# Choosing settings to test a Gutzwiller solver

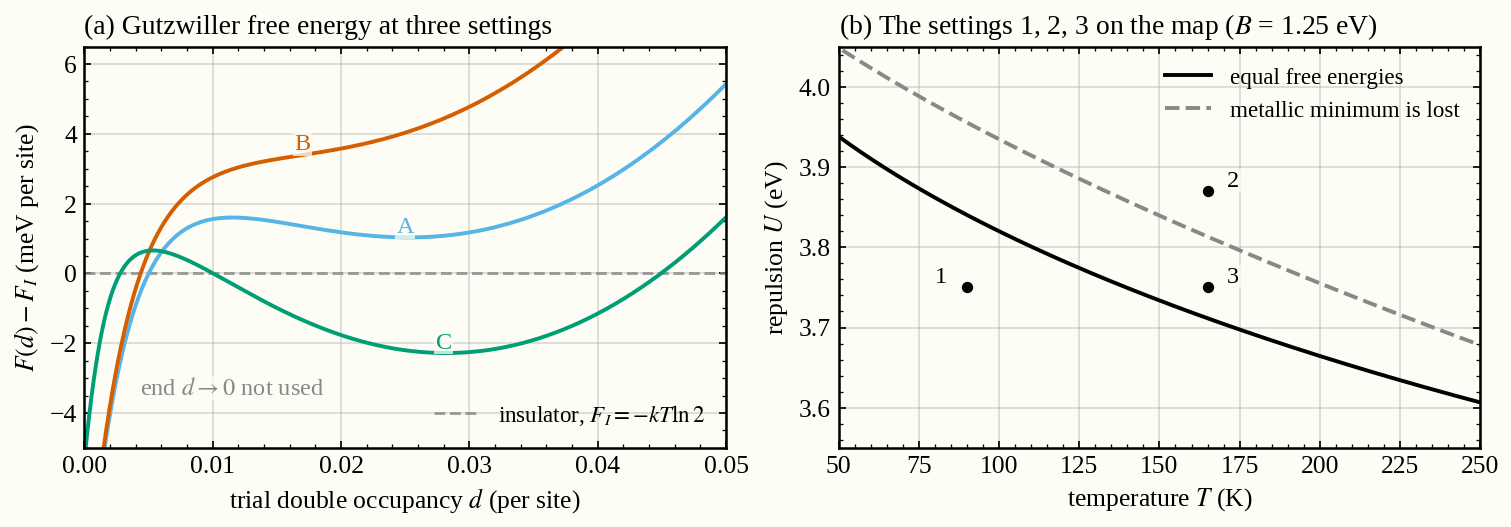

**Need.** A solver for the half-filled, one-band Hubbard model must follow the metal from 90 K to 165 K at one fixed repulsion $U$. The metal should be stable at the start and metastable at the end. Choose $U$ and a search interval for the double occupancy $d$.

**How the method decides.** The metal is a local minimum of the trial free energy $F(d)$. Its height is then compared with $F_I=-kT\ln2$, an insulator of free spins put in by hand. A global search fails even at 90 K: follow the curve with the deepest valley to the left edge, where it drops below that valley. The end $d\to0$ wrongly counts four free states per site, so it must be excluded.

**Choose $U$.** In panel (b), go up the vertical at 165 K. Above the solid line the insulator wins; above the dashed line there is no metallic valley left to follow. The target is the gap between them, about 0.10 eV wide. Settings 1 and 3 share a repulsion that meets both requirements, so take that value. At 165 K it leaves about 0.04 eV down to the solid line and 0.06 eV up to the dashed one.

**Choose the interval.** Of the two 165 K curves in panel (a), use the one that still has a valley. Its hump lies near $d=0.012$ and its valley near 0.025. Searching $0.015\le d\le0.05$ keeps the lower bound about 0.003 from the hump and 0.010 from the valley. The 90 K valley also lies inside.

**Built-in alarm.** Run setting 2 with the same interval. The minimizer stops at $d=0.015$, where the curve still slopes. A pinned result like this is no valley, so its $F$ must not enter the comparison. To learn whether the metal is lost, scan beyond the bound: here the curve rises throughout, so it is.

**Choice:** $U=3.75$ eV, with $0.015\le d\le0.05$. These margins belong to this approximation with free insulating spins; they don't place the transition in a real material.